AVERAGE EFFICIENCY FOR A RAYLEIGH-DISTRIBUTED ENVELOPE, AND ITS RESPONSE TO CHANGED CONDITIONS

1. Statement

An amplifier with a fixed supply voltage V delivers a carrier of slowly varying amplitude A to a load resistance R. The amplitude is Rayleigh distributed. The largest amplitude that the supply allows is A = V. With X as the ratio of peak to average power, and with clipping neglected, the average efficiency is

class A: η_A = 1/(2X)
class B: η_B = (√π/2)/√X

Clipping multiplies each expression by a factor that lies between 1 − e^(−X) and 1.

Conventions. The envelope power P = A²/(2R) is averaged over one carrier cycle. Its largest value is P_max = V²/(2R), and X = P_max/⟨P⟩, where ⟨P⟩ is the mean before clipping. A carrier of constant amplitude V therefore has X = 1. A ratio of x decibels means X = 10^(x/10). The average efficiency η is the mean output power divided by the mean supply power, ⟨P⟩/⟨P_dc⟩, so it is a ratio of energies over a long time.

Premises. The transistor is fed through a choke, so its mean drain voltage is V. Its knee voltage is zero, and its drain current follows the drive linearly while it conducts. The load is R throughout the modulation band and a short circuit at the harmonics. The amplitude is constant over one carrier cycle. Drive power is not counted. In class A the quiescent current is V/R, the smallest value that permits full swing. In class B the quiescent current is zero and the transistor conducts for half of each cycle.

2. Proof

Envelope. Let s² = ⟨A²⟩. The Rayleigh density is

p(A) = 2(A/s²) exp(−A²/s²), A ≥ 0,

and its mean is

⟨A⟩ = ∫₀^∞ A p(A) dA = (√π/2) s.

From the definition of X, V²/s² = X, so s = V/√X.

Class A. The drain current is V/R + (A/R) cos θ. The cosine averages to zero over a cycle, and the supply power is

P_dc = V · V/R = 2P_max,

whatever the amplitude. Hence η_A = ⟨P⟩/(2P_max) = 1/(2X).

Class B. The drain current consists of half-cosine pulses of height I_p. Their mean and their fundamental amplitude are

I_dc = (1/2π) ∫ I_p cos θ dθ = I_p/π,
I_1 = (1/π) ∫ I_p cos² θ dθ = I_p/2,

with both integrals taken from −π/2 to π/2. The load voltage has amplitude A = R I_p/2, so I_p = 2(A/R) and

P_dc = V I_p/π = (2/π)(VA/R) = (4/π) P_max (A/V).

The supply power is proportional to the amplitude. Averaging over the envelope gives

⟨P_dc⟩ = (4/π) P_max ⟨A⟩/V = (2/√π) P_max/√X.

Division of ⟨P⟩ = P_max/X by this mean gives η_B = (√π/2)/√X.

3. The clipping factor

Let a limiter ahead of the transistor replace A by the smaller of A and V. The probability that A exceeds r is exp(−r²/s²), so the envelope is clipped for a fraction e^(−X) of the time. The limited amplitude a has the moments

⟨a⟩ = ∫₀^V exp(−r²/s²) dr = (√π/2) s erf(√X),
⟨a²⟩ = ∫₀^V 2r exp(−r²/s²) dr = s² (1 − e^(−X)).

Counting all power near the carrier frequency as output, distortion included, one obtains

η_A = (1 − e^(−X))/(2X),
η_B = (√π/2)(1/√X) · (1 − e^(−X))/erf(√X).

The class A factor is 1 − e^(−X). The class B factor is at least as large, because erf(√X) ≤ 1. It is also at most 1. To see this, put t = y + u in

1 − erf(y) = (2/√π) ∫_y^∞ exp(−t²) dt.

For y, u ≥ 0, exp(−(y + u)²) ≤ exp(−y²) exp(−u²), and therefore 1 − erf(y) ≤ exp(−y²). With y = √X this is erf(√X) ≥ 1 − e^(−X), which proves the bounds in the statement.

As X → 0 the limited envelope stays at full swing, and the two formulas tend to 1/2 and π/4. These are the full-swing efficiencies of the two classes.

Towards small peak ratios the efficiencies with clipping bend below the straight lines of the simple formulas, more strongly in class A than in class B. The plot shows the average efficiency for the Rayleigh envelope on a logarithmic scale against X in decibels, with and without the clipping factors. The straight line for class A is twice as steep as that for class B, because η_A varies as 1/X and η_B as 1/√X.

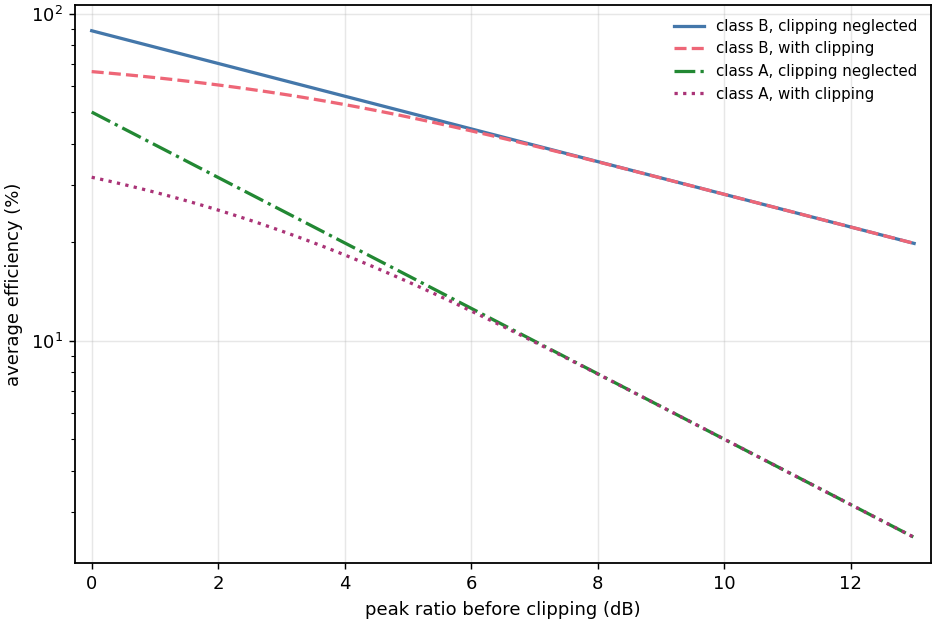

4. The question

The output stage of a digital television transmitter is modelled by the amplifier above. It delivers a mean power of 100 W with a peak ratio of 10 dB. One condition is changed at a time:

(a) The supply voltage is lowered until the peak ratio is 2 dB smaller. Load and mean output stay the same.
(b) The drive is reduced until the mean output is 3 dB lower. Supply and load stay the same.
(c) The load resistance is doubled. Supply and mean output stay the same.
(d) The Rayleigh envelope is replaced by a constant one. Supply, load and mean output stay the same.
(e) The supply voltage is lowered until the peak ratio is 3 dB, with the same load and the same drive signal.

In which direction, and by how much, does the average efficiency move in each class? Unless stated otherwise, the class A quiescent current is reset to V/R after each change.

Starting point. The peak power is P_max = 1000 W. The efficiencies are η_A = 5 % and η_B = 28.0 %. The corresponding mean supply powers are 2000 W and 357 W. The envelope would be clipped for a fraction 4.54 × 10⁻⁵ of the time, and by section 3 this number also bounds the relative error of both efficiencies.

A rule for the answers follows from the exponents. If X is multiplied by k, η_A is multiplied by 1/k and η_B by 1/√k. The task in (a) to (c) is thus to find what the change does to X.

5. Responses

(a) Lower supply voltage

Reasoning. The output is unchanged, so the efficiency moves inversely to the supply power. In class A both the voltage and the quiescent current V/R fall, and the supply power falls as V². In class B the current is set by the unchanged amplitude, and the supply power falls as V. Both efficiencies rise, and class A rises by the square of the class B factor.

Calculation. The supply is multiplied by 0.794, since X is proportional to V². The new peak ratio is 8 dB. Class A rises by a factor 1.58 to 7.92 %, and class B by a factor 1.26 to 35.3 %. The mean supply power becomes 1260 W in class A and 283 W in class B. Class A has the larger relative gain, while class B gains more percentage points because it starts from a higher efficiency.

(b) Less drive

Reasoning. P_max is fixed by supply and load, so X rises by as many decibels as the mean output falls. Both efficiencies decrease. The supply power behaves differently in the two classes. A class A stage draws the same power as before, and every watt missing from the output becomes heat in the transistor. A class B stage draws less, in proportion to the amplitude.

Whether the class B transistor heats up or cools down needs one more step. Its mean dissipation is

D = ⟨P_dc⟩ − ⟨P⟩ = (2/√π) √(P_max ⟨P⟩) − ⟨P⟩,

with the derivative

dD/d⟨P⟩ = √(X/π) − 1.

For X > π the derivative is positive, and less output means less heat. The starting value of X satisfies this condition, and the reduction of drive increases X further. The class B transistor therefore cools down.

Calculation. The mean output falls to 50.1 W and the peak ratio rises to 13 dB. The efficiencies become 2.51 % in class A and 19.8 % in class B. The dissipation in class A rises from 1900 W to 1950 W. In class B it falls from 257 W to 202 W. A lower efficiency thus accompanies a cooler transistor in class B and a hotter one in class A.

(c) Doubled load resistance

Reasoning. The same mean power in a larger resistance requires a larger voltage amplitude. The envelope comes closer to the limit V, and the headroom shrinks. In terms of the formula, P_max = V²/(2R) is halved at constant ⟨P⟩, so X is halved. Both efficiencies rise: η_A is doubled, and η_B is multiplied by √2.

Calculation. The peak ratio is now 6.99 dB. The efficiencies are 10 % in class A and 39.6 % in class B. The price is more clipping: the clipped fraction of time grows to 0.00674.

The class A answer depends on the bias. If the quiescent current keeps its old value, the supply power V · I_Q keeps its old value too. The mean output is the same, and the efficiency remains at 5 %. The gain in class A comes from the smaller quiescent current that the larger load permits. In class B the mean current adjusts without a change of bias: the amplitude is multiplied by √2, the resistance is doubled, and the mean current, which is proportional to ⟨A⟩/R, is divided by √2.

(d) Constant envelope at the same mean power

Reasoning. A steady signal may seem easier to amplify efficiently, but supply and load are unchanged here. In class A the supply power does not depend on the envelope, and the efficiency stays the same. In class B the supply power is proportional to ⟨A⟩. The variance ⟨A²⟩ − ⟨A⟩² cannot be negative, so at a given ⟨A²⟩ the mean amplitude is largest when the amplitude does not vary. The constant envelope draws more supply power than the Rayleigh envelope, and the class B efficiency falls.

Calculation. The constant amplitude is √⟨A²⟩ = V/√X, where X still denotes P_max/⟨P⟩. The class B supply power is (4/π) P_max/√X, and

η_B = (π/4)/√X.

This is √π/2 = 0.886 times the Rayleigh value. The class B efficiency drops from 28.0 % to 24.8 %, and the supply power rises from 357 W to 403 W. Class A remains at 5 %.

A constant envelope needs no headroom, so the supply can now be lowered by the factor √X until the amplitude fills it. The efficiencies then reach 1/2 and π/4. The improvement comes from this second step, the lower supply voltage, and not from the steadiness of the signal by itself.

(e) Headroom reduced until clipping matters

Reasoning. As in (a), a lower supply raises both efficiencies according to the simple formulas. Now X is small enough for the clipping factors of section 3 to count. Both factors lie below 1, so the simple formulas promise too much. The class A factor is the smaller of the two, because the class B factor has erf(√X) < 1 in its denominator. Class A therefore loses the larger fraction of its predicted efficiency.

Calculation. The envelope is clipped for 13.6 % of the time, and the mean output falls to 86.4 W. The simple formulas give 25.1 % for class A and 62.7 % for class B. With the clipping factors 0.864 and 0.905, the efficiencies are 21.7 % and 56.8 %. Both still exceed their starting values.

6. Summary of the responses

Condition | peak ratio in dB | η_A in % | η_B in %
Starting point | 10 | 5 | 28.0
(a) lower supply | 8 | 7.92 | 35.3
(b) less drive | 13 | 2.51 | 19.8
(c) doubled load, bias reset | 6.99 | 10 | 39.6
(d) constant envelope, same supply | 10 | 5 | 24.8
(e) much lower supply, with clipping | 3 | 21.7 | 56.8

In row (d) the ratio is P_max/⟨P⟩, the headroom of the amplifier; in row (e) it refers to the mean before clipping. Rows (a) to (c) follow from the change of X alone. Row (d) changes the distribution at fixed X and affects class B through ⟨A⟩. Row (e) combines a smaller X with the clipping factors.